CRITICAL THICKNESS FOR CHARGE TRANSFER ACROSS A POLAR FILM

Statement to be proved

An insulating film of thickness d, permittivity ε and band gap E_g, whose faces carry the uncompensated polar charge densities −P₀ and +P₀, keeps its valence states full and its conduction states empty up to the critical thickness d_c = εE_g/(eP₀). In a thicker film electrons pass from the negative face to the positive face. In the limit of a large density of states the charge transferred per unit area is P₀(1 − d_c/d). These results hold under premises (i) to (vi) below.

1. Premises and conventions

SI units are used, and e > 0 is the elementary charge. Charge densities, densities of states and the energy of the film are counted per unit area of one face. The electrostatic potential is φ, the z component of the field is F = −dφ/dz, and the potential energy of an electron is −eφ.

(i) Geometry. The film fills 0 ≤ z ≤ d and is infinite in x and y. It is neutral as a whole, has vacuum on both sides and lies in no applied field. All charges are averaged over planes parallel to the faces.

(ii) Polar stack. The film consists of N bilayers with period c, so that d = Nc. Each bilayer has an anion plane of charge density −σ and, a distance s above it, a cation plane of charge density +σ, with 0 < s < c. The face z = 0 is the anion face and the face z = d is the cation face. Any adsorbed ions or charged vacancies on the faces are fixed in number and charge.

(iii) Linear dielectric. The charges and positions in (ii) are those at zero macroscopic field. All displacements of electrons and ions caused by the field are described by a static permittivity ε = ε_r ε₀, which is independent of field, position and thickness.

(iv) Rigid bands. The valence and conduction band edges follow the local macroscopic potential energy −eφ(z). Their separation E_g is the same at every z and for every d, and there are no states in the gap.

(v) States at the faces. Free carriers are held in two sheets, at z = 0 and z = d, and the interior holds no free charge. The valence states of the anion face have the constant density g_v below their band edge. The conduction states of the cation face have the constant density g_c above their band edge. Both densities are per unit energy and unit area and include spin.

(vi) Equilibrium. The temperature is zero. Electrons can pass between the faces, and the film takes the state of lowest energy at fixed total number of electrons. The carriers interact through the macroscopic potential and in no other way.

2. The effective polar charge density

Place each bilayer at the centre of its cell. For n = 0, 1, …, N − 1 the anion plane then lies at z = nc + (c − s)/2 and the cation plane at z = nc + (c + s)/2. Each bilayer has the dipole moment σs per unit area, so the whole stack has the moment

Nσs = P_b d, with P_b = σs/c. (1)

To find the field of these charges, leave out the dielectric response for the moment. A charged plane produces a field that points in opposite directions on its two sides and does not depend on distance. The fields of a neutral set of planes therefore cancel outside the set, and the field in the vacuum is zero. By Gauss's law, ε₀F at height z then equals the total charge per unit area below z. This charge is −σ between the two planes of a bilayer and zero elsewhere. The average of the field over one period is

⟨F⟩ = −(σ/ε₀)(s/c) = −P_b/ε₀.

Two sheets, −P_b at z = 0 and +P_b at z = d, produce this same field. They also have the dipole moment (1), and they give the same potential step across the film, Nσs/ε₀ = P_b d/ε₀. For the macroscopic field the stack can thus be replaced by these two sheets.

Let the fixed adsorbed ions or vacancies of premise (ii) add the charge density +fP_b at z = 0 and −fP_b at z = d, with 0 ≤ f < 1. The faces then carry −P₀ and +P₀, where the effective polar charge density is

P₀ = (1 − f)σs/c. (2)

A clean, stoichiometric film has f = 0. The film is called uncompensated when P₀ > 0, which holds over the whole stated range of f.

3. Field and potential in the film

Let q/e electrons per unit area be moved from the anion face to the cation face. They leave the hole charge +q at z = 0 and bring the charge −q to z = d. Apart from the dielectric response, the faces now carry −Q and +Q, with

Q = P₀ − q.

There is no macroscopic charge in the interior, so F is uniform there. By premise (iii) the field induces the polarization (ε − ε₀)F. The bound charge on a face equals the polarization times the outward normal, and at z = 0 the outward normal points along −z. The induced charge on that face is therefore −(ε − ε₀)F. Gauss's law for a thin box around z = 0, with zero field on the vacuum side, reads

ε₀F = −Q − (ε − ε₀)F.

Collecting the terms in F gives

F = −(P₀ − q)/ε. (3)

Choose φ(0) = 0. Integration of dφ/dz = −F gives the potential and the voltage V = φ(d) − φ(0) across the film:

φ(z) = (P₀ − q)z/ε, V = (P₀ − q)d/ε. (4)

For q < P₀ the cation face is at the higher potential, and an electron has a lower potential energy there than at the anion face.

4. The thickness at which the band edges meet

Take the valence band edge at z = 0 as the zero of electron energy. By premise (iv) the band edges are

E_v(z) = −eφ(z), E_c(z) = E_g − eφ(z). (5)

Start from the state with all valence states full and all conduction states empty, so that q = 0. Moving one electron from the valence edge at z₁ to the conduction edge at z₂ costs, by (4) and (5),

E_c(z₂) − E_v(z₁) = E_g − eP₀(z₂ − z₁)/ε.

The cost is least when z₂ − z₁ is greatest, that is for z₁ = 0 and z₂ = d. The cheapest excitation therefore takes an electron from the valence edge of the anion face to the conduction edge of the cation face, which is the direction chosen for q in section 3. Its energy is

Δ = E_g − eP₀d/ε. (6)

Δ falls linearly with d and reaches zero at

d_c = εE_g/(eP₀). (7)

In terms of this length, Δ = E_g(1 − d/d_c). For d < d_c every excitation across the gap costs a positive energy, and the film is insulating. For d > d_c the first electron to be transferred lowers the energy, so the state q = 0 is unstable.

5. Energy as a function of the transferred charge

The amount transferred follows from the energy of the film for arbitrary q ≥ 0. This energy is measured from that of the same film with no macroscopic field and no carriers, and it has an electrostatic part and a band part.

Electrostatic part. Build up the face charges from zero to ±Q while the dielectric responds. When the faces carry ±Q′, the voltage is Q′d/ε, and carrying a further charge dQ′ from z = 0 to z = d takes the work (Q′d/ε)dQ′. Integration from 0 to Q gives

U_es = Q²d/(2ε) = (P₀ − q)²d/(2ε). (8)

Because the voltage used contains ε, this work includes the energy stored in polarizing the film.

Band part. The shifts −eφ of the levels are already counted in (8), so the band part is computed with the levels of the field-free film. For a given q the energy is lowest when the electrons are taken from the highest valence states and put into the lowest conduction states. By premise (v) the emptied valence states span an energy range w_v and the filled conduction states a range w_c, with

w_v = q/(e g_v), w_c = q/(e g_c). (9)

The emptied states lie between −w_v and 0, with mean energy −w_v/2. The filled states lie between E_g and E_g + w_c, with mean energy E_g + w_c/2. Each of the q/e electrons thus gains on average E_g + (w_v + w_c)/2, and

U_band = (q/e)[E_g + (w_v + w_c)/2] = E_g q/e + q²/(2e²g). (10)

Here the combined density of states g is defined by

1/g = 1/g_v + 1/g_c. (11)

The sum of (8) and (10) is

U(q) = (P₀ − q)²d/(2ε) + E_g q/e + q²/(2e²g). (12)

For q < P₀ the first term falls as q grows, while the second and third terms rise.

6. The equilibrium charge

Differentiating (12) at fixed d gives

dU/dq = −(P₀ − q)d/ε + E_g/e + q/(e²g). (13)

Equation (7) gives E_g/e = P₀d_c/ε. Define a second length,

λ = ε/(e²g), (14)

so that the last term of (13) is λq/ε. Then

dU/dq = [(d + λ)q − P₀(d − d_c)]/ε. (15)

The second derivative, (d + λ)/ε, is positive. U is therefore strictly convex and has a single minimum on the range q ≥ 0. There are two cases.

Case d ≤ d_c. Expression (15) is positive for every q > 0. The minimum lies at the end of the range:

q = 0. (16)

No finite transfer can lower the energy, which extends the one-electron argument of section 4 to any amount of charge.

Case d > d_c. Expression (15) is negative at q = 0, and the minimum lies where it vanishes:

q = P₀(d − d_c)/(d + λ). (17)

This charge starts from zero at d = d_c, so the transfer sets in continuously. The charge left uncompensated is

P₀ − q = P₀(d_c + λ)/(d + λ). (18)

It is positive and decreases with d. Hence 0 < q < P₀ at every finite thickness above d_c, and q tends to P₀ as d → ∞. Inserting (18) in (4) and using P₀/ε = E_g/(e d_c) gives the voltage

V = (E_g/e)(1 + λ/d_c)/(1 + λ/d). (19)

At d = d_c it equals E_g/e, the value reached by the insulating film.

7. Check by the Fermi level

The highest occupied level on the anion face lies w_v below the local valence edge, at the energy −w_v. On the cation face it lies w_c above the local conduction edge, at E_g − eV + w_c. The two faces have a common Fermi level E_F when these energies agree:

eV = E_g + w_v + w_c = E_g + q/(eg). (20)

With V from (4), equation (20) is the condition that (13) vanish. Minimizing the energy and equating the Fermi levels thus give the same q.

The other two bands at the faces keep their occupation. The conduction edge of the anion face lies at E_g, above E_F = −w_v, so that band stays empty. The valence edge of the cation face lies at −eV, which by (20) is below −w_v, so that band stays full. For d > d_c the film therefore has a partly emptied valence band on the anion face and a partly filled conduction band on the cation face.

8. The limit of a large density of states

Let g_v and g_c grow without bound at fixed d. Then g → ∞ by (11) and λ → 0 by (14). Writing q∞ for the transferred charge in this limit, equations (16) and (17) become

q∞ = 0 for d ≤ d_c,
q∞ = P₀(1 − d_c/d) for d > d_c. (21)

Together with (7), this is the statement to be proved. The threshold d_c does not contain g and is the same with or without the limit.

In the same limit, for d > d_c, equations (19) and (3) give

V = E_g/e, F = −E_g/(ed).

The faces exchange just enough charge to hold the voltage at the gap value, and the field falls as 1/d. The Fermi level is E_F = 0, and the band edges (5) are E_v(z) = −E_g z/d and E_c(z) = E_g(1 − z/d). At every interior point E_F lies inside the local gap, in agreement with the carrier-free interior of premise (v).

The meaning of "large" follows from comparing the finite-g results with their limits. For the charge, (17) and (21) give

(q∞ − q)/q∞ = λ/(d + λ). (22)

For the voltage, (20) and the relation λ/d_c = P₀/(e g E_g) give

(eV − E_g)/E_g = (λ/d_c)(q/P₀). (23)

The charge is therefore close to its limit when λ ≪ d. In a film with q near P₀, the voltage is close to E_g/e under the stronger condition λ ≪ d_c.

9. Energy of the film against thickness

For d ≤ d_c, setting q = 0 in (12) gives

U₀ = P₀²d/(2ε), (24)

which grows in proportion to d. For d > d_c, integrating (15) from zero to the equilibrium charge (17) lowers this by P₀²(d − d_c)²/[2ε(d + λ)]. The equilibrium energy is

U_min = [P₀²/(2ε)] [d − (d − d_c)²/(d + λ)]. (25)

Write d − d_c = (d + λ) − (d_c + λ) and expand the square. The terms proportional to d cancel, leaving

U_min = U_s − P₀²(d_c + λ)²/[2ε(d + λ)], (26)

U_s = P₀²(2d_c + λ)/(2ε) = P₀E_g/e + P₀²/(2e²g). (27)

Charge transfer thus replaces the unbounded growth (24) by an energy that rises toward the finite value U_s. By (10), U_s is the band energy of a complete transfer, q = P₀. Being independent of thickness, it is the polar contribution to the sum of the surface energies of the two faces of a thick film. In the limit g → ∞, equation (25) reduces to U_min = (P₀E_g/e)(1 − d_c/(2d)).

10. Effect of fixed charges on the faces

Let d_c0 = εE_g/(eP_b) be the critical thickness of the clean film. Inserting (2) in (7) gives

d_c = d_c0/(1 − f). (28)

A film of thickness d > d_c0 has no electron transfer when d ≤ d_c, that is when

f ≥ 1 − d_c0/d. (29)

By (21), the least fixed charge that prevents the transfer, (1 − d_c0/d)P_b, equals the charge that the clean film would transfer in the limit of a large density of states.

11. Numerical illustration: a model ScN(111) film with a small gap

The model obeys premises (i) to (vi) and has an assumed rock-salt structure with clean faces, one of nitrogen and one of scandium. Its assumed parameters are:

cubic lattice constant a = 0.45 nm;
ionic charges ±Ze with Z = 3;
relative permittivity ε_r = 25;
gap E_g = 1.0 eV;
densities of states g_v = 20 eV⁻¹ nm⁻² and g_c = 20 eV⁻¹ nm⁻².

All results below rest on these assumed values and belong to the model.

Geometry. In the rock-salt structure the ions sit at (a/2)(i, j, k) with integers i, j, k, the sum i + j + k being even for one kind of ion and odd for the other. The height of a site along [111] is a(i + j + k)/(2√3). Cation and anion planes therefore alternate at equal distances, with c = a/√3 = 0.260 nm and s = c/2. The vectors (a/2)(1, −1, 0) and (a/2)(0, 1, −1) span a surface cell with one ion per plane. Its area, the magnitude of their cross product, is S = √3a²/4 = 0.0877 nm².

Polar charge. Each plane carries σ = Ze/S = 5.48 C/m². Equation (2) with f = 0 gives

P₀ = Ze/(2S) = 2.74 C/m²,

or 1.5 elementary charges per surface cell.

Critical thickness. Equation (7) gives

d_c = 0.0808 nm = 0.311 c.

This is less than one period, so every clean stack of the model, from N = 1 upward, lies beyond the threshold. By (6), a single bilayer would need a gap above eP₀c/ε = 3.22 eV to stay insulating.

Transferred charge. Equations (11) and (14) give g = 10 eV⁻¹ nm⁻² and λ = 0.138 nm. The table lists q∞ from (21), q from (17), V from (19) and U_min from (25).

N | d (nm) | q∞/P₀ | q/P₀ | V (V) | U_min (J/m²)
2 | 0.520 | 0.845 | 0.667 | 2.14 | 3.85
5 | 1.30 | 0.938 | 0.848 | 2.45 | 4.52
10 | 2.60 | 0.969 | 0.920 | 2.57 | 4.79
20 | 5.20 | 0.984 | 0.959 | 2.64 | 4.93
50 | 13.0 | 0.994 | 0.983 | 2.68 | 5.02

For N = 20, the transfer moves 1.44 electrons per surface cell from the nitrogen face to the scandium face. It lowers the energy from U₀ = 88.2 J/m² to 4.93 J/m², which lies below the thick-film value U_s = 5.09 J/m². By (22), q falls short of q∞ by 2.6 percent. The ratio λ/d_c = 1.71 exceeds one, however, and the voltage is more than twice E_g/e. This film meets the condition λ ≪ d for the charge but not the condition λ ≪ d_c for the voltage.

Fixed compensation. By (29), preventing the transfer in this film takes f ≥ 0.984. With the smaller value f = 0.95, the effective polar charge density is 0.137 C/m², and (28) gives d_c = 1.62 nm. Stacks of up to 6 bilayers are then insulating. The film with N = 20 still transfers charge: q∞ = 0.0944 C/m² in the limit of a large density of states, and q = 0.0920 C/m² at a voltage of 1.06 V with the assumed g_v and g_c.

The thickness d is treated as continuous in the plot of the transferred fraction q/P₀, drawn for the clean film and for f = 0.95, each with its own P₀, from (17) with g = 10 eV⁻¹ nm⁻² and from the limit (21). The threshold does not depend on g, but the fixed charges move it from 0.0808 nm, less than one bilayer, to 1.62 nm. Above it every curve rises toward complete transfer, and the finite-g curves come close to their limits once d is much larger than λ = 0.138 nm.

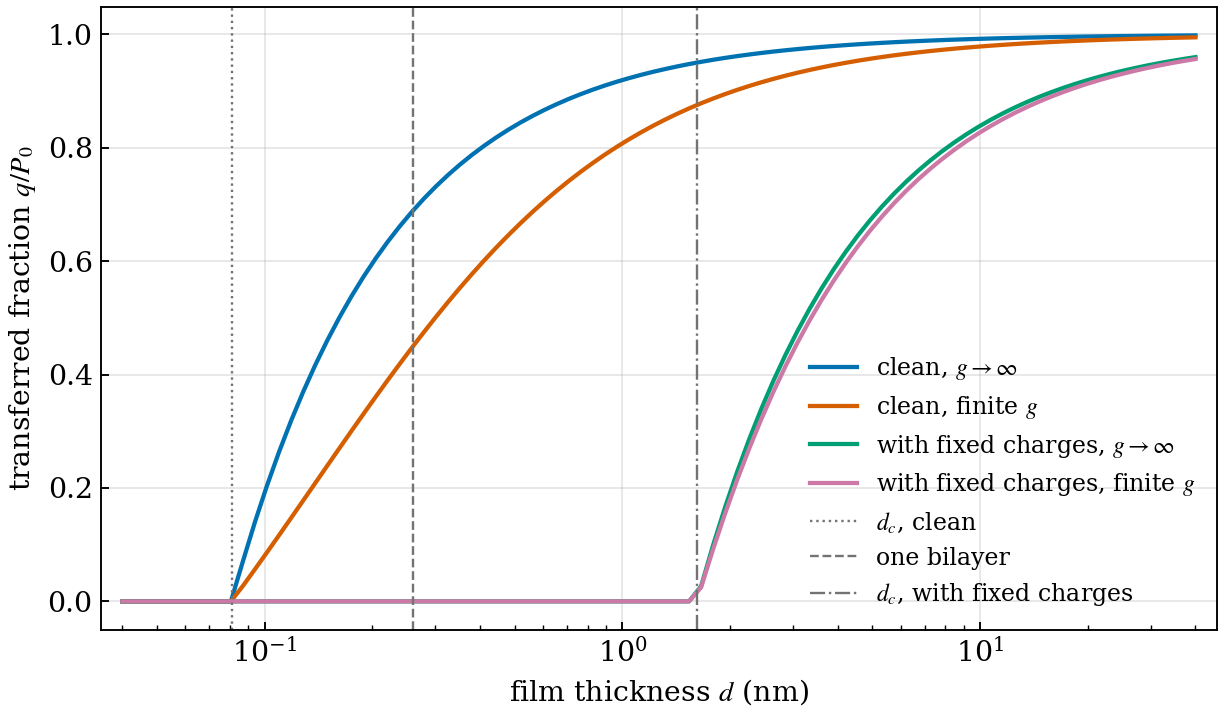

